# Stability limit of an explicit convective surface node

**Comment 1. What is updated, and in which symbols.**
A plane metal wall of a cold plate occupies $0\le x\le L$. A liquid at the constant temperature $T_\infty$ cools the face $x=0$ with heat transfer coefficient $h$. The face $x=L$ is insulated, as after the chip behind it has been switched off. The conductivity $k$, the heat capacity per volume $C$ and $h$ are constant, and $\alpha=k/C$.

Nodes sit at $x_j=j\,\Delta x$ with $j=0,\dots,N$ and $L=N\Delta x$, $N\ge 2$, so node 0 lies on the cooled surface itself. All heat flows are taken at the old time level $n$. Two numbers of the grid appear:

$$\mathrm{Fo}=\frac{\alpha\,\Delta t}{\Delta x^2},\qquad \mathrm{Bi}=\frac{h\,\Delta x}{k}.$$

This $\mathrm{Bi}$ belongs to one cell. The Biot number of the wall, $hL/k$, is $N$ times larger.

For an interior node the heat balance gives

$$T_j^{n+1}=(1-2\,\mathrm{Fo})\,T_j^n+\mathrm{Fo}\,(T_{j-1}^n+T_{j+1}^n).$$

Its weights are nonnegative when $\mathrm{Fo}\le 1/2$. The question is what the cooled surface adds to this condition.

**Comment 2. A wrong attempt.**
*The derivation in this comment is wrong, and so is its result.*

Node 0 receives heat from node 1 by conduction and from the liquid by convection. Per unit area,

$$C\,\Delta x\,\frac{T_0^{n+1}-T_0^n}{\Delta t}=\frac{k}{\Delta x}(T_1^n-T_0^n)+h\,(T_\infty-T_0^n).\qquad\text{(wrong)}$$

Multiplication by $\Delta t/(C\Delta x)$ gives

$$T_0^{n+1}=\bigl[1-\mathrm{Fo}(1+\mathrm{Bi})\bigr]T_0^n+\mathrm{Fo}\,T_1^n+\mathrm{Fo}\,\mathrm{Bi}\,T_\infty.\qquad\text{(wrong)}$$

The weight of $T_0^n$ is nonnegative when $\mathrm{Fo}(1+\mathrm{Bi})\le 1$. Together with the interior condition,

$$\mathrm{Fo}\le\min\left(\frac12,\frac{1}{1+\mathrm{Bi}}\right).\qquad\text{(wrong)}$$

For $\mathrm{Bi}\le 1$ this says that cooling places no restriction on the time step beyond the interior one.

**Comment 3. The symptom.**
Switch the cooling off, so that $\mathrm{Bi}=0$, and try a temperature field whose evolution is known:

$$T(x,t)=T_a+b\,(x^2+2\alpha t).$$

It satisfies $\partial T/\partial t=\alpha\,\partial^2T/\partial x^2$, and its slope vanishes at $x=0$, as an insulated surface demands. During one step the surface must warm by $2\alpha b\,\Delta t=2b\,\mathrm{Fo}\,\Delta x^2$.

At $t=0$ the nodal difference is $T_1-T_0=b\,\Delta x^2$. The wrong update therefore warms the surface by $b\,\mathrm{Fo}\,\Delta x^2$, half the required amount. Refining the grid does not remove this factor of two, because it contains neither $\Delta x$ nor $\Delta t$.

A steady-state check misses the fault. When $T_0^{n+1}=T_0^n$, the storage term vanishes, and whatever heat capacity stood in front of it drops out.

**Comment 4. The faulty line.**
The fault is the factor $C\,\Delta x$ in the first balance of Comment 2. The two heat flows on the right are correct for a slab bounded by the surface $x=0$ and the midplane $x=\Delta x/2$ between nodes 0 and 1. That slab has thickness $\Delta x/2$, hence heat capacity $C\,\Delta x/2$ per unit area.

Adding up the cells shows the same thing. The $N-1$ interior cells and two half-cells fill the thickness $(N-1)\Delta x+\Delta x=L$. With a full cell at the cooled face, the wall stores heat as if it were $L+\Delta x/2$ thick.

**Comment 5. The mended derivation.**
With the heat capacity of the half-cell the balance reads

$$C\,\frac{\Delta x}{2}\,\frac{T_0^{n+1}-T_0^n}{\Delta t}=\frac{k}{\Delta x}(T_1^n-T_0^n)+h\,(T_\infty-T_0^n).$$

Multiply by $2\Delta t/(C\Delta x)$. The conduction term acquires the factor $2k\Delta t/(C\Delta x^2)=2\,\mathrm{Fo}$. The convection term acquires $2h\Delta t/(C\Delta x)=2\,\mathrm{Fo}\,\mathrm{Bi}$. Collecting $T_0^n$ gives

$$T_0^{n+1}=\bigl[1-2\,\mathrm{Fo}(1+\mathrm{Bi})\bigr]T_0^n+2\,\mathrm{Fo}\,T_1^n+2\,\mathrm{Fo}\,\mathrm{Bi}\,T_\infty.$$

The last two weights are nonnegative, and the first is nonnegative when

$$\boxed{\mathrm{Fo}\,(1+\mathrm{Bi})\le\frac12}\qquad\text{or}\qquad \Delta t\le\frac{\Delta x^2}{2\alpha\,(1+h\Delta x/k)}.$$

For $\mathrm{Bi}>0$ this is stricter than $\mathrm{Fo}\le1/2$ and implies it. For $\mathrm{Bi}=0$ the two coincide, and the test field of Comment 3 now warms by $2b\,\mathrm{Fo}\,\Delta x^2$, as required. At fixed $h$ and $k$, $\mathrm{Bi}$ is proportional to $\Delta x$, so the two limits on $\mathrm{Fo}$ approach each other as the grid is refined.

**Comment 6. Where a full cell does belong.**
Suppose the first node is moved to the centre of a full cell, at $x=\Delta x/2$. Its heat capacity is then $C\,\Delta x$, but its heat reaches the liquid through half a cell of metal in series with the surface film. The conductance per area changes from $h$ to

$$\left(\frac1h+\frac{\Delta x}{2k}\right)^{-1}=\frac{k}{\Delta x}\,\frac{2\,\mathrm{Bi}}{2+\mathrm{Bi}},$$

and the weight of the node's own temperature is nonnegative when

$$\mathrm{Fo}\left(1+\frac{2\,\mathrm{Bi}}{2+\mathrm{Bi}}\right)\le 1.$$

The wrong attempt mixes the two layouts: it takes its heat capacity from the centred node and its convective flow from the surface node.

**Comment 7. What nonnegative weights guarantee.**
The three weights in Comment 5 add up to 1. If none is negative, the new surface temperature is a weighted average of $T_0^n$, $T_1^n$ and $T_\infty$. The interior update is an average too, and so is the half-cell update at the insulated face,

$$T_N^{n+1}=(1-2\,\mathrm{Fo})T_N^n+2\,\mathrm{Fo}\,T_{N-1}^n.$$

Hence no node can leave the range spanned by the old nodal temperatures and $T_\infty$. Repeating the argument step by step keeps the solution within the range of the initial data and $T_\infty$, so it is bounded.

The condition is also necessary for this property. Put node 0 at $T_\infty+\delta$ with $\delta>0$ and all other nodes at $T_\infty$. The next surface temperature is

$$T_0^{n+1}=T_\infty+\bigl[1-2\,\mathrm{Fo}(1+\mathrm{Bi})\bigr]\delta.$$

If the bracket is negative, a hot surface cools below the coolant in a single step.

**Comment 8. Overshoot and growth have different thresholds.**
A negative weight proves that overshoot is possible. It does not yet prove that errors grow. To find where growth begins, take $\mathrm{Bi}>0$ and write the deviation from $T_\infty$ as $g^n v_j$ with $g=1-\mathrm{Fo}\,\lambda$. The updates become

$$2(1+\mathrm{Bi})v_0-2v_1=\lambda v_0,$$
$$-v_{j-1}+2v_j-v_{j+1}=\lambda v_j\quad(0<j<N),$$
$$2v_N-2v_{N-1}=\lambda v_N.$$

Halving the first and last equations makes the matrix on the left symmetric and leaves positive weights $1/2,1,\dots,1,1/2$ on the right. The $\lambda$ are therefore real, and the modes form a complete set. Multiplying each equation by its own $v_j$ and adding gives

$$\lambda\left(\frac{v_0^2}{2}+\sum_{j=1}^{N-1}v_j^2+\frac{v_N^2}{2}\right)=\mathrm{Bi}\,v_0^2+\sum_{j=0}^{N-1}(v_{j+1}-v_j)^2.$$

The right side vanishes only if all $v_j$ vanish, so every $\lambda$ is positive. A mode stays bounded when $\mathrm{Fo}\,\lambda\le2$, and the largest $\lambda$ decides.

Look for a value above 4, written $\lambda=2+2\cosh\kappa$ with $\kappa>0$. The interior equations and the insulated end fix the mode up to a factor:

$$v_j=(-1)^j\cosh[(N-j)\kappa].$$

Inserting it into the equation of the cooled node gives

$$\mathrm{Bi}=\cosh\kappa-\frac{\cosh[(N-1)\kappa]}{\cosh N\kappa}=\sinh\kappa\,\tanh N\kappa.$$

The right side rises monotonically from 0 without bound, so there is exactly one solution $\kappa$, and exactly one $\lambda$ exceeds 4. The updates are bounded for arbitrary initial data if and only if

$$\mathrm{Fo}\,(1+\cosh\kappa)\le1,\qquad \sinh\kappa\,\tanh N\kappa=\mathrm{Bi}.$$

At the interior limit $\mathrm{Fo}=1/2$ the growth factor of this mode is $g=-\cosh\kappa$. Its magnitude exceeds 1 for every $\mathrm{Bi}>0$: the deviation changes sign at each step and grows. The boxed condition is thus sufficient for stability and necessary for the range property of Comment 7, while growth sets in at the threshold just found.

**Comment 9. The size of the error in a cold-plate wall.**
Take a model metal wall of thickness 4 mm with $\Delta x=$ 1 mm, so $N=4$. The assumed parameters are $k=$ 400 W/(m K), $C=$ 3.5 × 10⁶ J/(m³ K) and, for the liquid cooling, $h=$ 5 × 10⁴ W/(m² K). Then $\mathrm{Bi}=$ 0.125, and the mode equation gives $\kappa=$ 0.192. The three thresholds are:

| Condition | Largest Fo | Largest step in ms |
|---|---|---|
| Wrong attempt | 1/2 | 4.38 |
| No growing mode | 0.495 | 4.33 |
| Nonnegative weights | 0.444 | 3.89 |

The wrong limit exceeds the correct positivity limit by the factor $1+\mathrm{Bi}$, that is, by 12.5 percent. For $\mathrm{Bi}\ge1$ the same comparison gives a factor of 2.

The wrong limit on $\mathrm{Fo}$ is compared here with the thresholds for growth and for nonnegative weights, as $\mathrm{Bi}$ varies at fixed $N=4$. It lies above both of them throughout the range shown. Beyond its kink at $\mathrm{Bi}=1$ the growth threshold closes in on it, while the limit for nonnegative weights stays at half its value.

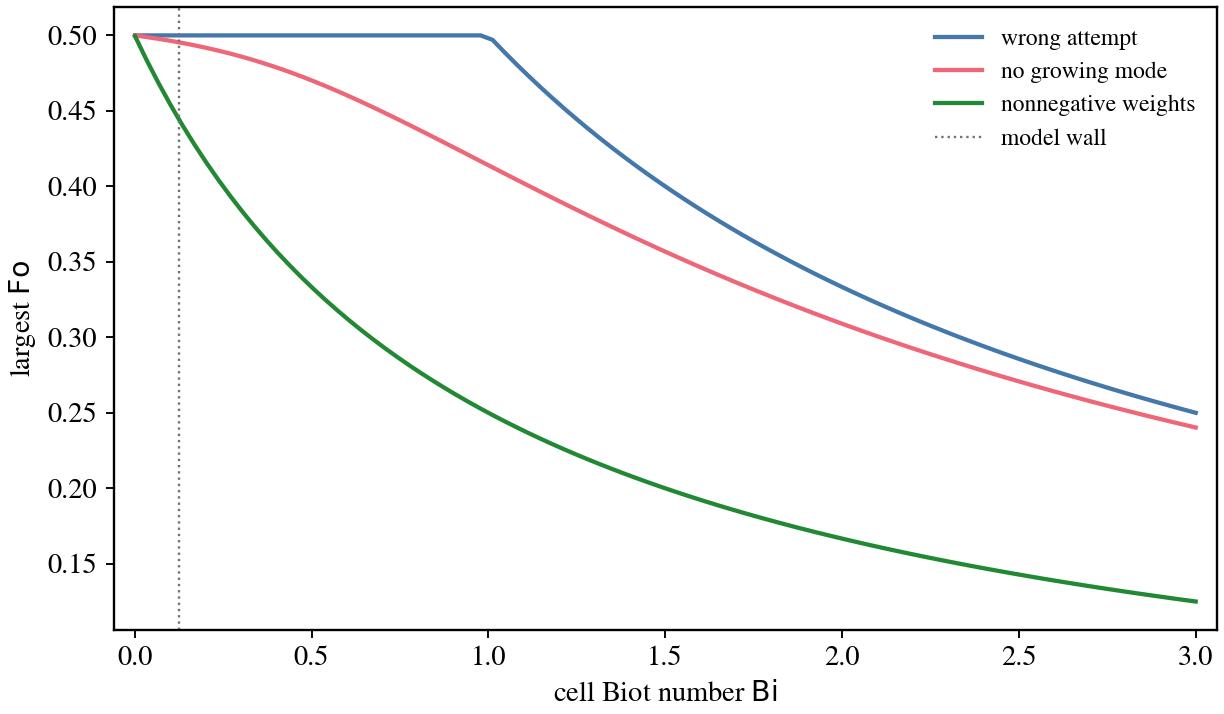

Now run the correct half-cell update with the wrong largest step. If the surface is 20 K above the coolant and all other nodes are at coolant temperature, the next surface temperature lies 2.50 K below the coolant. The growing mode gains a factor 1.0185 in magnitude per step. A deviation in this mode with a surface amplitude of 0.001 K reaches 9.71 K after 500 steps, or 2.19 s of simulated time.

If the full-cell heat capacity is also kept in the update itself, the run at $\mathrm{Fo}=1/2$ stays bounded, since all its weights are nonnegative here. The error then moves into the cooling curve. For $\Delta t\to0$ a mode decays as $\exp(-\alpha\lambda t/\Delta x^2)$, so the slowest one has the time constant $\Delta x^2/(\alpha\lambda_{\min})$. The half-cell equations give 0.3275 s. Replacing the cooled-node equation by $(1+\mathrm{Bi})v_0-v_1=\lambda v_0$, which is what the slip does, gives 0.3578 s. The model wall then appears to cool more slowly, with a time constant too long by 9.23 percent.